\appendix
\section{Half-order satellites from pitch walking in crystalline fins}

\subsection{Geometry, premises and result}

A row of fins of mean pitch $P$ shows pitch walking when every second fin is displaced by $\delta$ from its regular position, so that the centre-to-centre distances alternate between $P+\delta$ and $P-\delta$. Let $x$ run across the fins, $y$ along them and $z$ along the surface normal. The centres of $2N$ fins are
\begin{equation}
x_n = 2Pj+s(P+\delta),\qquad n=2j+s,\quad j=0,\dots,N-1,\quad s=0,1 .
\label{eq:pw-pos}
\end{equation}
Each fin lies within a strip of width $w$ about its centre, and $w+|\delta|<P$, so that the fins do not overlap.

The fins are cut from one coherent crystal, an epitaxial layer whose electron density before etching is $\sum_{\mathbf g}\rho_{\mathbf g}\exp(i\mathbf g\cdot\mathbf r)$, with $\mathbf g$ running over its reciprocal lattice. The reflection under study is $\mathbf h=(h_x,0,h_z)$. The scattering vector is $\mathbf Q=\mathbf k_{\rm out}-\mathbf k_{\rm in}$, with wave vectors of length $2\pi/\lambda$, and its offsets from the Bragg peak are
\begin{equation}
q=Q_x-h_x,\qquad q_z=Q_z-h_z .
\label{eq:pw-q}
\end{equation}
The origin of $q$ is thus the reciprocal-lattice point of the unetched layer. For a layer that shares the in-plane lattice of its substrate, $h_x$ is also the in-plane coordinate of the same reflection of the substrate. The fins are uniform along $y$, and amplitudes are taken per unit length at $Q_y=0$.

Both derivations rest on four premises.
\begin{enumerate}
\item[(i)] Scattering is kinematic. The intensity is the squared modulus of the Fourier transform of the electron density, with kernel $\exp(-i\mathbf Q\cdot\mathbf r)$. Absorption and refraction are left out, and the prefactor is set to one.
\item[(ii)] Near $\mathbf h$, the single component $\mathbf g=\mathbf h$ of the density is retained. The crystal beneath the fins is laterally uniform, so it scatters at $q=0$ and is left out.
\item[(iii)] Etching removes material without shifting the lattice of what remains. It multiplies the density by an outline function $\Omega(x-x_n,z)$, equal to one inside fin $n$ and zero outside.
\item[(iv)] All fins have the same outline and composition, and elastic relaxation gives each the same displacement field $\mathbf u(x-x_n,z)$ in its own frame. Here $\mathbf u$ is the displacement, from the parent lattice, of the material found at the given point, and it enters by replacing $\mathbf r$ with $\mathbf r-\mathbf u$ in the phase of the density.
\end{enumerate}
The retained density is then
\begin{equation}
\rho(x,z)=\rho_{\mathbf h}\,e^{i(h_xx+h_zz)}\sum_n\Omega(x-x_n,z)\,e^{-i\mathbf h\cdot\mathbf u(x-x_n,z)} .
\label{eq:pw-rho}
\end{equation}
The outline and the strain field move with $x_n$, whereas the carrier wave in front of the sum is common to all fins. We work at fixed $q_z$ and integrate over $z$ once for both routes:
\begin{equation}
\sigma(x)=\int\rho(x,z)\,e^{-iQ_zz}\,dz=e^{ih_xx}\sum_n\varphi(x-x_n),
\label{eq:pw-sigma}
\end{equation}
where
\begin{equation}
\varphi(\xi)=\rho_{\mathbf h}\int\Omega(\xi,z)\,e^{-i\mathbf h\cdot\mathbf u(\xi,z)}\,e^{-iq_zz}\,dz .
\label{eq:pw-phi}
\end{equation}
The complex profile $\varphi$ is bounded and vanishes for $|\xi|>w/2$. The form factor of one fin and the intensity of the array are defined by
\begin{equation}
F_{\rm fin}(q)=\int\varphi(\xi)\,e^{-iq\xi}\,d\xi,\qquad
I(q)=\left|\int\sigma(x)\,e^{-i(h_x+q)x}\,dx\right|^2 ,
\label{eq:pw-def}
\end{equation}
with the dependence on $q_z$ left implicit.

The result to be derived is that a long array scatters into lines,
\begin{equation}
\lim_{N\to\infty}\frac{I(q)}{N}=\frac{\pi}{P}\sum_{m=-\infty}^{\infty}W_m\,\delta_{\rm D}(q-q_m),\qquad q_m=\frac{\pi m}{P},
\label{eq:pw-lines}
\end{equation}
where $\delta_{\rm D}$ is the Dirac function and the weights are
\begin{equation}
W_m=
\begin{cases}
4\,|F_{\rm fin}(q_m)|^2\sin^2(q_m\delta/2), & m\ \text{odd},\\[2pt]
4\,|F_{\rm fin}(q_m)|^2\cos^2(q_m\delta/2), & m\ \text{even}.
\end{cases}
\label{eq:pw-result}
\end{equation}
In units of $2\pi/P$ the line $m$ has order $m/2$. Even $m$ gives the satellites of the regular grating, and odd $m$ gives the half-order satellites midway between them.

\subsection{First route: summation of amplitudes}

The first route adds the waves scattered by the fins and takes the squared modulus at the end. When Eq.~\eqref{eq:pw-sigma} is inserted in the Fourier integral of Eq.~\eqref{eq:pw-def}, the carrier cancels the part $h_x$ of the scattering vector. The substitution $\xi=x-x_n$ in each term then gives the amplitude
\begin{equation}
A(q)=\sum_n\int\varphi(x-x_n)\,e^{-iqx}\,dx=F_{\rm fin}(q)\sum_ne^{-iqx_n}.
\label{eq:pw-amp}
\end{equation}
The position of a fin therefore enters through the phase $qx_n$, and not through $Q_xx_n$. With the positions of Eq.~\eqref{eq:pw-pos}, the sum separates into a factor for the two fins of one period and a factor for the $N$ periods:
\begin{equation}
A(q)=F_{\rm fin}(q)\left[1+e^{-iq(P+\delta)}\right]\sum_{j=0}^{N-1}e^{-2iqPj}.
\label{eq:pw-fact}
\end{equation}
Taking out half the phase from the bracket and summing the geometric series, we have
\begin{equation}
\begin{aligned}
1+e^{-iq(P+\delta)}&=2\,e^{-iq(P+\delta)/2}\cos\frac{q(P+\delta)}{2},\\
\sum_{j=0}^{N-1}e^{-2iqPj}&=e^{-iqP(N-1)}\,\frac{\sin NqP}{\sin qP}.
\end{aligned}
\label{eq:pw-parts}
\end{equation}
The phase factors drop out of $I=|A|^2$, which leaves, for any $N$ and $q$,
\begin{equation}
I(q)=4\,|F_{\rm fin}(q)|^2\cos^2\!\left[\frac{q(P+\delta)}{2}\right]L_N(q),\qquad
L_N(q)=\frac{\sin^2NqP}{\sin^2qP}.
\label{eq:pw-finite}
\end{equation}

The Laue function $L_N$ has period $\pi/P$. At $q=q_m$ every term of the geometric series equals one, so that $L_N$ takes its largest value, $N^2$. For $N\ge2$ its nearest zeros lie at a distance $\pi/(NP)$ on either side. At the same points $\exp(-iq_mP)=(-1)^m$, and Eq.~\eqref{eq:pw-fact} becomes
\begin{equation}
A(q_m)=NF_{\rm fin}(q_m)\left[1+(-1)^me^{-iq_m\delta}\right].
\label{eq:pw-atm}
\end{equation}
For odd $m$ the two fins of a period scatter in antiphase when $\delta=0$, and the displacement spoils this cancellation by the angle $q_m\delta$. Taking out half of that angle gives
\begin{equation}
A(q_m)=2NF_{\rm fin}(q_m)\,e^{-iq_m\delta/2}\times
\begin{cases}
i\sin(q_m\delta/2), & m\ \text{odd},\\
\cos(q_m\delta/2), & m\ \text{even}.
\end{cases}
\label{eq:pw-ampm}
\end{equation}
Hence $I(q_m)=N^2W_m$, with the $W_m$ of Eq.~\eqref{eq:pw-result}.

To pass from heights to areas, write $L_N$ as the double sum of $\exp[-2iqP(j-j')]$ over $j$ and $j'$. Integration over one period in $q$ removes the terms with $j\ne j'$, and each of the $N$ others contributes $\pi/P$:
\begin{equation}
\int_{q_m-\pi/2P}^{q_m+\pi/2P}L_N(q)\,dq=\frac{N\pi}{P}.
\label{eq:pw-area}
\end{equation}
Away from the points $q_m$, the ratio $L_N/N$ is at most $1/(N\sin^2qP)$ and tends to zero as $N$ grows. Being non-negative and of fixed area per period, it tends to $(\pi/P)\sum_m\delta_{\rm D}(q-q_m)$. The remaining factors of Eq.~\eqref{eq:pw-finite} are continuous in $q$ and their product equals $W_m$ at $q_m$. This proves Eqs.~\eqref{eq:pw-lines} and \eqref{eq:pw-result}.

\subsection{Second route: symmetry of the Patterson function}

The second route forms no amplitude of the array. It counts pairs of fins in real space and obtains the half orders from the part of the pair correlation that changes sign under a translation by $P$.

By the autocorrelation theorem, which holds for the square-integrable function $\sigma$, the intensity is the Fourier transform of the Patterson function $\int\sigma(x+X)\,\sigma^*(x)\,dx$. In this product the carriers at the two points combine to $\exp(ih_xX)$, which depends on their separation $X$ and not on the fins in which they lie. It follows that
\begin{equation}
\int\sigma(x+X)\,\sigma^*(x)\,dx=e^{ih_xX}C(X),\qquad
I(q)=\int C(X)\,e^{-iqX}\,dX ,
\label{eq:pw-patt}
\end{equation}
where $C$ is a sum over ordered pairs of fins,
\begin{equation}
C(X)=\sum_{n,n'}c\bigl(X-(x_n-x_{n'})\bigr),\qquad
c(X)=\int\varphi(\xi+X)\,\varphi^*(\xi)\,d\xi .
\label{eq:pw-pairs}
\end{equation}
The autocorrelation $c$ of one fin is continuous and vanishes for $|X|\ge w$. With $\xi'=\xi+X$ its transform separates into two factors:
\begin{equation}
\int c(X)\,e^{-iqX}\,dX=\int\varphi(\xi')\,e^{-iq\xi'}d\xi'\int\varphi^*(\xi)\,e^{iq\xi}d\xi=|F_{\rm fin}(q)|^2 .
\label{eq:pw-ct}
\end{equation}

Classify the pairs by the difference $\nu=j-j'$ of their period indices, with $|\nu|<N$. There are $2(N-|\nu|)$ pairs with $s=s'$, at separation $2\nu P$. There are $N-|\nu|$ pairs with $s=1$ and $s'=0$, at separation $(2\nu+1)P+\delta$, and as many with $s=0$ and $s'=1$, at separation $(2\nu-1)P-\delta$. At a given $X$ a finite number of values of $\nu$ contribute, because $c$ has bounded support, and for each of them $(N-|\nu|)/N\to1$. After a shift of $\nu$ by one in the last class, the limit of $C/N$ is
\begin{equation}
\begin{aligned}
C_\infty(X)=\sum_{\nu=-\infty}^{\infty}\Bigl[\,&2c(X-2\nu P)+c\bigl(X-(2\nu+1)P-\delta\bigr)\\
&+c\bigl(X-(2\nu+1)P+\delta\bigr)\Bigr].
\end{aligned}
\label{eq:pw-cinf}
\end{equation}
The Cauchy--Schwarz inequality gives $|C(X)|/N\le C(0)/N=2c(0)$. The convergence is therefore bounded, and $I/N$ tends, as a distribution, to the transform of $C_\infty$.

Equation~\eqref{eq:pw-cinf} has a single peak of weight two at each even multiple of $P$, and a doublet of unit weights, split by $\pm\delta$, at each odd multiple. Form the sum and the difference of these two motifs,
\begin{equation}
D_\pm(X)=2c(X)\pm\bigl[c(X-\delta)+c(X+\delta)\bigr].
\label{eq:pw-D}
\end{equation}
The single peak is $(D_++D_-)/2$ and the doublet is $(D_+-D_-)/2$, so that
\begin{equation}
C_\infty=C_++C_-,\qquad
C_\pm(X)=\frac12\sum_{l=-\infty}^{\infty}(\pm1)^l\,D_\pm(X-lP).
\label{eq:pw-split}
\end{equation}
By construction $C_\pm(X+P)=\pm C_\pm(X)$. The function $C_\infty$ has period $2P$ and hence the Fourier series
\begin{equation}
C_\infty(X)=\frac{1}{2P}\sum_mB_m\,e^{iq_mX},\qquad
B_m=\int_0^{2P}C_\infty(X)\,e^{-iq_mX}\,dX .
\label{eq:pw-series}
\end{equation}
The harmonic $m$ is multiplied by $(-1)^m$ under a translation by $P$. The even harmonics therefore make up $C_+$, and the odd harmonics make up $C_-$.

For odd $m$, insert $C_-$ in the integral for $B_m$ and put $X'=X-lP$ in term $l$. The substitution produces the factor $\exp(-iq_mlP)=(-1)^l$, which cancels the alternating sign. The shifted intervals have length $2P$ and are spaced by $P$, so they cover the real line twice, which cancels the factor $1/2$. Thus
\begin{equation}
B_m=\int D_-(X')\,e^{-iq_mX'}\,dX'
=|F_{\rm fin}(q_m)|^2\left(2-e^{-iq_m\delta}-e^{iq_m\delta}\right),
\label{eq:pw-Bodd}
\end{equation}
where the last step uses Eq.~\eqref{eq:pw-ct} and the shift theorem. Since $2-2\cos\theta=4\sin^2(\theta/2)$, this is $W_m$ for odd $m$. For even $m$ the same steps applied to $C_+$ give $|F_{\rm fin}(q_m)|^2(2+2\cos q_m\delta)$, which is again $W_m$. Finally, each harmonic in Eq.~\eqref{eq:pw-series} transforms into $2\pi\delta_{\rm D}(q-q_m)$, so that the line $m$ has area $\pi B_m/P$. This proves Eqs.~\eqref{eq:pw-lines} and \eqref{eq:pw-result} a second time, with the same normalisation.

The same decomposition yields the total weight of the half orders. The function $C_-$ is continuous and has non-negative Fourier coefficients, so its series converges at $X=0$. There the terms with $l\ne0$ in Eq.~\eqref{eq:pw-split} vanish, because $w+|\delta|<P$, and $C_-(0)=D_-(0)/2$. Writing out $D_-(0)$ with the definition of $c$ gives
\begin{equation}
\sum_{m\ \rm odd}W_m=P\,D_-(0)=P\int|\varphi(\xi)-\varphi(\xi-\delta)|^2\,d\xi .
\label{eq:pw-sum}
\end{equation}
The half orders together thus measure the squared difference between a fin and its displaced copy.

\subsection{Consequences for the 224 reflection of model SiGe fins}

For odd $m$, the leading term of Eq.~\eqref{eq:pw-result} in $q_m\delta$ is $|F_{\rm fin}(q_m)|^2(\pi m\delta/P)^2$. All weights are even in $\delta$, so they do not fix its sign. If the form factor is known and non-zero at $q_1$ and $q_2$, the ratio
\begin{equation}
\frac{W_1}{W_2}=\frac{|F_{\rm fin}(q_1)|^2}{|F_{\rm fin}(q_2)|^2}\,
\frac{\sin^2(\pi\delta/2P)}{\cos^2(\pi\delta/P)}
\label{eq:pw-ratio}
\end{equation}
determines $|\delta|$ in the range $|\delta|<P/2$, where its numerator rises and its denominator falls with $|\delta|$.

As a model of SiGe fins at a pitch of 42 nm, take a diamond-type lattice of identical average atoms with a (001) surface and an assumed in-plane lattice parameter $a=0.54$ nm. The fins run along $[\bar110]$, and $x$ lies along $[110]$. The scalar product of $(2,2,4)$ with each face-centring translation and with the basis vector $(\tfrac14,\tfrac14,\tfrac14)$ is an integer. All atoms of the cell therefore scatter in phase in the 224 reflection, and $\rho_{\mathbf h}\ne0$. Its in-plane component is $h_x=4\sqrt2\,\pi/a=32.9$ nm$^{-1}$, and the lines are spaced by $\pi/P=0.0748$ nm$^{-1}$.

Give the fins a rectangular section of assumed width $w=12$ nm and an assumed pitch walk $\delta=1$ nm. Represent their relaxation by $u_x=\varepsilon\xi$, with an assumed uniform strain $\varepsilon=0.005$ relative to the unetched layer, and let $u_z$ be independent of $\xi$. Equation~\eqref{eq:pw-phi} then gives $\varphi=\varphi_0\exp(-i\kappa\xi)$ inside the fin, where $\kappa=h_x\varepsilon$ and $\varphi_0$ contains the dependence on $q_z$ and on the fin height. Integration over the width gives
\begin{equation}
|F_{\rm fin}(q)|^2=|\varphi_0|^2w^2E(q),\qquad
E(q)=\left[\frac{\sin[(q+\kappa)w/2]}{(q+\kappa)w/2}\right]^2 .
\label{eq:pw-env}
\end{equation}
Relaxation moves the maximum of the envelope $E$ to $q=-\kappa$, with $\kappa=0.165$ nm$^{-1}$, or 2.20 line spacings. It moves neither the lines nor the origin of $q$ in $\sin^2(q\delta/2)$, since neither depends on $\varphi$. Table~\ref{tab:pw} lists the factors for this model.

\begin{table}[ht]
\centering
\caption{Lines of the model fins near 224 at fixed $q_z$. The pair factor is $\sin^2(q_m\delta/2)$ for odd $m$ and $\cos^2(q_m\delta/2)$ for even $m$.}
\label{tab:pw}
\begin{tabular}{rrccc}
\hline
$m$ & $q_m$ (nm$^{-1}$) & $E(q_m)$ & pair factor & $W_m/(4|\varphi_0|^2w^2)$\\
\hline
$-3$ & $-0.2244$ & 0.958 & 0.01254 & 0.01201\\
$-2$ & $-0.1496$ & 0.997 & 0.99442 & 0.99175\\
$-1$ & $-0.0748$ & 0.907 & 0.00140 & 0.00127\\
$1$ & $0.0748$ & 0.476 & 0.00140 & 0.00067\\
$2$ & $0.1496$ & 0.255 & 0.99442 & 0.25317\\
$3$ & $0.2244$ & 0.096 & 0.01254 & 0.00120\\
\hline
\end{tabular}
\end{table}

In the model, Eq.~\eqref{eq:pw-ratio} gives $W_1/W_2=0.00263$. The pair factor is even in $m$, so the asymmetry $W_{-1}/W_1=1.90$ comes from the envelope.

The pitch walk $\delta$ is varied in the figure, which shows the weights of three half-order lines and of the regular satellite $m=2$ at fixed $P=42$ nm, $w=12$ nm and $\varepsilon=0.005$. The half orders grow as $\delta^2$ at small $\delta$, and the curves for $m=\pm1$ keep a constant ratio because the envelope does not depend on $\delta$. The weight $W_2$ is nearly constant at first and falls as $\delta$ approaches $P/2$, while $W_1$ rises throughout, so that each value of $W_1/W_2$ belongs to a single $|\delta|$ in this range.

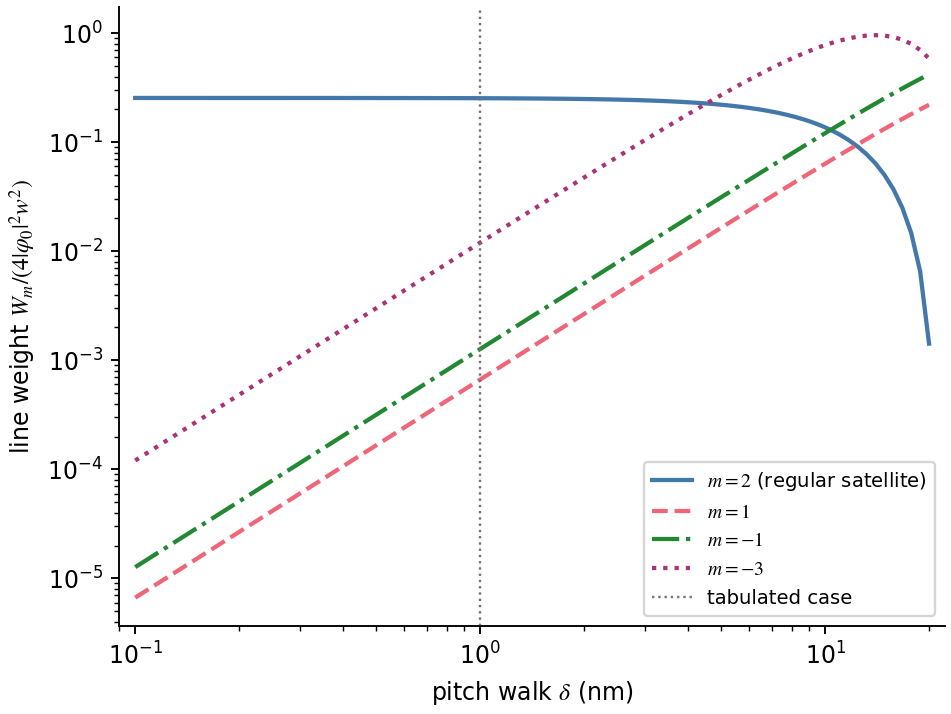

\subsection{What each route assumes}

\paragraph{The amplitude route.}
Beyond premises (i)--(iv), the first route assumes that every fin lies at the position given by Eq.~\eqref{eq:pw-pos} and that one plane wave illuminates all $2N$ fins with equal amplitude. These conditions turn the sum over periods into a geometric series. No limit is taken before Eq.~\eqref{eq:pw-area}, and no expansion in $\delta$ is made. The route therefore gives the line shape for finite $N$, the heights $N^2W_m$ and the phases of the satellites.

\paragraph{The Patterson route.}
The second route uses the positions through the number of pairs at each separation, and it takes $N\to\infty$ before transforming. It gives the areas of the lines, without their phases or their finite-size shape. Since $I$ is linear in $C$, the route also applies to averages over positions and over illumination.

Let each fin centre carry an additional error $\eta_n$, which moves its outline and strain field but not the parent lattice. Take the errors to be independent, identically distributed and bounded so that the fins do not overlap, and write $\chi(q)=\langle\exp(-iq\eta_n)\rangle$. Averaging convolves each term of Eq.~\eqref{eq:pw-pairs} that has $n\ne n'$ with the distribution of $\eta_n-\eta_{n'}$, whose transform is $|\chi|^2$. The terms with $n=n'$, which contribute $2c(X)$ per period, are unchanged. Convolving all terms and then correcting these self terms gives
\begin{equation}
\begin{aligned}
\lim_{N\to\infty}\frac{\langle I(q)\rangle}{N}={}&\frac{\pi}{P}\sum_m|\chi(q_m)|^2\,W_m\,\delta_{\rm D}(q-q_m)\\
&+2\,|F_{\rm fin}(q)|^2\left[1-|\chi(q)|^2\right].
\end{aligned}
\label{eq:pw-jitter}
\end{equation}
Independent errors thus damp the lines and add a continuous background. They produce no half-order lines when $\delta=0$.

Likewise, let partial coherence be described by an integrable factor $\gamma(X)$, with $\gamma(0)=1$, that multiplies $C_\infty$. Each $2\pi\delta_{\rm D}(q-q_m)$ is then replaced by the transform of $\gamma$ centred at $q_m$. That transform has area $2\pi\gamma(0)=2\pi$, so each line broadens and keeps its area.

\paragraph{The shared premises.}
Both routes start from Eq.~\eqref{eq:pw-sigma}, so their agreement does not test premises (i)--(iv). Premise (i) makes the wave scattered by a fin independent of its neighbours. Premise (ii) leaves a single carrier, so that an outline can be moved by any distance, whether or not it is a lattice translation, without changing $\varphi$.

Premise (iii) is the reason why $q$, and not $Q_x$, multiplies $\delta$. Suppose instead that the lattice in the fins with $s=1$ is offset by a vector $\mathbf t$. Their profile acquires the factor $\exp(-i\mathbf h\cdot\mathbf t)$, which multiplies the second term in the bracket of Eq.~\eqref{eq:pw-atm}, and for odd $m$
\begin{equation}
W_m=4\,|F_{\rm fin}(q_m)|^2\sin^2\frac{q_m\delta+\mathbf h\cdot\mathbf t}{2}.
\label{eq:pw-shift}
\end{equation}
Etching from one crystal corresponds to $\mathbf t=0$. Moving the fins bodily, together with their atoms, corresponds to $\mathbf t=(\delta,0,0)$ and gives $\sin^2(Q_x\delta/2)$. For $m=1$ in the model, that factor would be 0.499 in place of 0.00140. Conversely, a lateral lattice offset of $q_1\delta/h_x=0.00227$ nm with no pitch walk would give the same $W_1$ as the pitch walk of 1 nm.

Premise (iv) allows one form factor to be taken out of the sum over fins. If the fins with $s=0$ and $s=1$ have form factors $\bar F+\Delta$ and $\bar F-\Delta$, the amplitude per period at odd $m$ is, with $\theta=q_m\delta$,
\begin{equation}
(\bar F+\Delta)-(\bar F-\Delta)\,e^{-i\theta}
=2e^{-i\theta/2}\left[i\bar F\sin\frac{\theta}{2}+\Delta\cos\frac{\theta}{2}\right].
\label{eq:pw-uneqamp}
\end{equation}
Its squared modulus is
\begin{equation}
W_m=4|\bar F|^2\sin^2\frac{\theta}{2}+4|\Delta|^2\cos^2\frac{\theta}{2}
-4\,\mathrm{Im}\bigl(\bar F\Delta^*\bigr)\sin\theta .
\label{eq:pw-uneq}
\end{equation}
An alternation of width, height or strain that makes $\Delta(q_m)\ne0$ therefore produces a half-order satellite of weight $4|\Delta|^2$ even at $\delta=0$. For identical fins $\Delta=0$, and Eq.~\eqref{eq:pw-uneq} reduces to $W_m=4|F_{\rm fin}(q_m)|^2\sin^2(q_m\delta/2)$.